## How the spread of a transfer integral responds to temperature, stiffness and mass

**Question.** In a model film of DNTT (C₂₂H₁₂S₂), sliding of the molecules modulates the transfer integral $t$ between two neighbours. The sliding mode has an assumed energy $\hbar\omega$ of 4 meV. Three changes are made, one at a time:

1. The absolute temperature is halved.
2. The mode is stiffened to 6 meV at unchanged molecular mass.
3. All twelve hydrogen atoms of each molecule are replaced by deuterium, at unchanged force constant.

Each change is made once from 300 K and once from 5 K. In which direction does the variance of $t$ move, and by what factor?

### Model and variance

Each molecule moves as a rigid body of mass $M$ along one sliding coordinate. Its displacement $u_i$ from equilibrium is that of a harmonic oscillator with angular frequency $\omega$ and force constant $K=M\omega^2$. The two oscillators are independent and in thermal equilibrium at temperature $T$. The transfer integral is linear in the displacements,

$$t=t_0+\alpha\,(u_1-u_2),$$

where $\alpha$ is an energy per length. The variance is $\sigma^2=\langle t^2\rangle-\langle t\rangle^2$, and it includes zero-point motion.

In the oscillator state with quantum number $n$, the mean potential energy is half the total energy, so

$$\tfrac12K\langle n|u^2|n\rangle=\tfrac12\hbar\omega\left(n+\tfrac12\right),\qquad \langle n|u^2|n\rangle=\frac{\hbar}{M\omega}\left(n+\tfrac12\right).$$

Define $x=\hbar\omega/(2k_BT)$. The Boltzmann weights are proportional to $e^{-2xn}$, and the geometric series gives

$$\langle n\rangle+\tfrac12=\frac{1}{e^{2x}-1}+\frac12=\tfrac12\coth x .$$

Hence $\langle u_i^2\rangle=[\hbar/(2M\omega)]\coth x$. Since $\langle u_i\rangle=0$ and the oscillators are independent, $\langle u_1u_2\rangle=0$. The two mean squares add:

$$\boxed{\sigma^2=\frac{\alpha^2\hbar}{M\omega}\coth\frac{\hbar\omega}{2k_BT}}$$

The offset $t_0$ has dropped out. Replacing $\hbar/(M\omega)$ by $2k_BT\,x/K$ gives an equivalent form,

$$\sigma^2=\frac{2\alpha^2k_BT}{K}\,x\coth x .$$

### Prediction by reasoning

**High temperature, $x\to0$.** Here $x\coth x\to1$, and

$$\sigma^2\to\frac{2\alpha^2k_BT}{K}=\frac{2\alpha^2k_BT}{M\omega^2}.$$

This is equipartition: each spring stores $k_BT/2$, whatever mass hangs on it. Halving $T$ halves the variance. Raising $\omega$ by a factor $r$ at fixed $M$ raises $K$ by $r^2$ and multiplies the variance by $r^{-2}$. Deuteration at fixed $K$ leaves this limit unchanged.

**Low temperature, $x\to\infty$.** Here $\coth x\to1$, and zero-point motion remains:

$$\sigma^2\to\frac{\alpha^2\hbar}{M\omega}=\frac{\alpha^2\hbar}{\sqrt{KM}}.$$

Halving $T$ now leaves the limit unchanged. Stiffening multiplies the variance by $r^{-1}$. Deuteration, which raises the mass by a factor $\mu$, multiplies it by $\mu^{-1/2}$.

**Between the limits.** The signs follow from the logarithmic derivatives of the boxed result. With

$$q(x)=\frac{2x}{\sinh 2x},$$

they are

$$\left.\frac{\partial\ln\sigma^2}{\partial\ln T}\right|_{M,\omega}=q,\qquad
\left.\frac{\partial\ln\sigma^2}{\partial\ln\omega}\right|_{M,T}=-(1+q),\qquad
\left.\frac{\partial\ln\sigma^2}{\partial\ln M}\right|_{K,T}=-\tfrac12(1-q).$$

For $x>0$ the power series of $\sinh 2x$ has positive terms and begins with $2x$, so $0<q<1$. All three changes therefore lower the variance at every finite temperature above zero. Integrating the derivatives over a finite change bounds the factors:

- halving $T$: between $1/2$ and $1$;
- stiffening by $r>1$: between $r^{-2}$ and $r^{-1}$;
- raising the mass by $\mu>1$ at fixed $K$: between $\mu^{-1/2}$ and $1$.

The small effect of deuteration at high temperature comes from the next term of the expansion, $x\coth x=1+x^2/3+\dots$. At fixed $K$ and $T$, $x^2$ is proportional to $1/M$. To leading order in $x$ the relative change is thus

$$\frac{\Delta\sigma^2}{\sigma^2}\simeq-\frac{x^2}{3}\left(1-\frac1\mu\right),$$

with $x$ taken before deuteration.

### Calculation

The atomic masses are 12.011 amu for carbon, 1.008 amu for hydrogen, 32.06 amu for sulfur and 2.014 amu for deuterium. They give $M=$ 340.46 amu before deuteration and $\mu=$ 1.0355. The force constant is $K=$ 20.9 N/m. The coupling is assumed to be $\alpha=$ 0.1 eV/Å and is held fixed in all three changes.

At 300 K, $x=$ 0.0774, and the standard deviation is $\sigma=$ 19.9 meV. At 5 K, $x=$ 4.64, and $\sigma=$ 5.54 meV. The first start is therefore compared with the high-temperature limit and the second with the low-temperature limit. The calculated factors use the full boxed result; for deuteration the frequency is first lowered to $\omega/\sqrt\mu$.

| Start | Change | Limiting factor for $\sigma^2$ | Calculated factor for $\sigma^2$ | New $\sigma$ (meV) |
|---|---|---:|---:|---:|
| 300 K | $T$ halved | 0.50000 | 0.50298 | 14.1 |
| 300 K | mode stiffened | 0.44444 | 0.44555 | 13.3 |
| 300 K | deuteration | 1 | 0.99993 | 19.9 |
| 5 K | $T$ halved | 1 | 0.99981 | 5.54 |
| 5 K | mode stiffened | 0.66667 | 0.66654 | 4.52 |
| 5 K | deuteration | 0.98273 | 0.98276 | 5.49 |

Each calculated factor agrees with its limiting factor to within 1 %. For deuteration at 300 K, the leading-order formula predicts a variance change of −0.00683 %, and the full result gives −0.00681 %. At 5 K the same substitution changes the variance by −1.72 %.

### Answer

All six changes reduce the variance. From 300 K, halving the temperature and stiffening the mode both act strongly, while deuteration acts through the small quantum correction. From 5 K, halving the temperature has little left to remove, because zero-point motion sets the variance; stiffening then acts through $1/\omega$ instead of $1/\omega^2$, and deuteration through $1/\sqrt M$.

Halving the temperature, stiffening the mode to 6 meV and deuterating at fixed $K$ are compared by the factor that each applies to $\sigma^2$, plotted against the starting temperature for an initial mode energy of 4 meV. Towards low temperature the factor for halving $T$ rises from near 1/2 to 1 and that for stiffening from near 0.444 to 0.667, while the factor for deuteration falls slightly below 1. Stiffening gives the strongest reduction over the whole range shown.

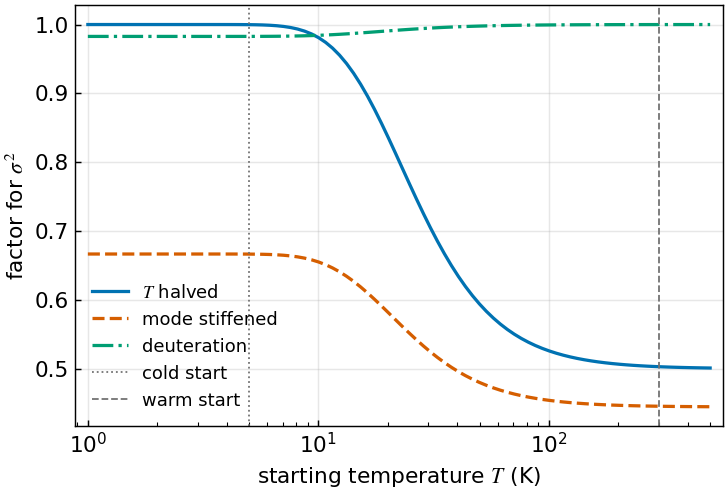

The quantity held fixed decides the mass effect. If $\omega$ were held fixed instead of $K$, the boxed result would give a factor $1/\mu=$ 0.96576 at either temperature. That comparison requires a force constant larger by the factor $\mu$, so it describes a simultaneous change of mass and stiffness.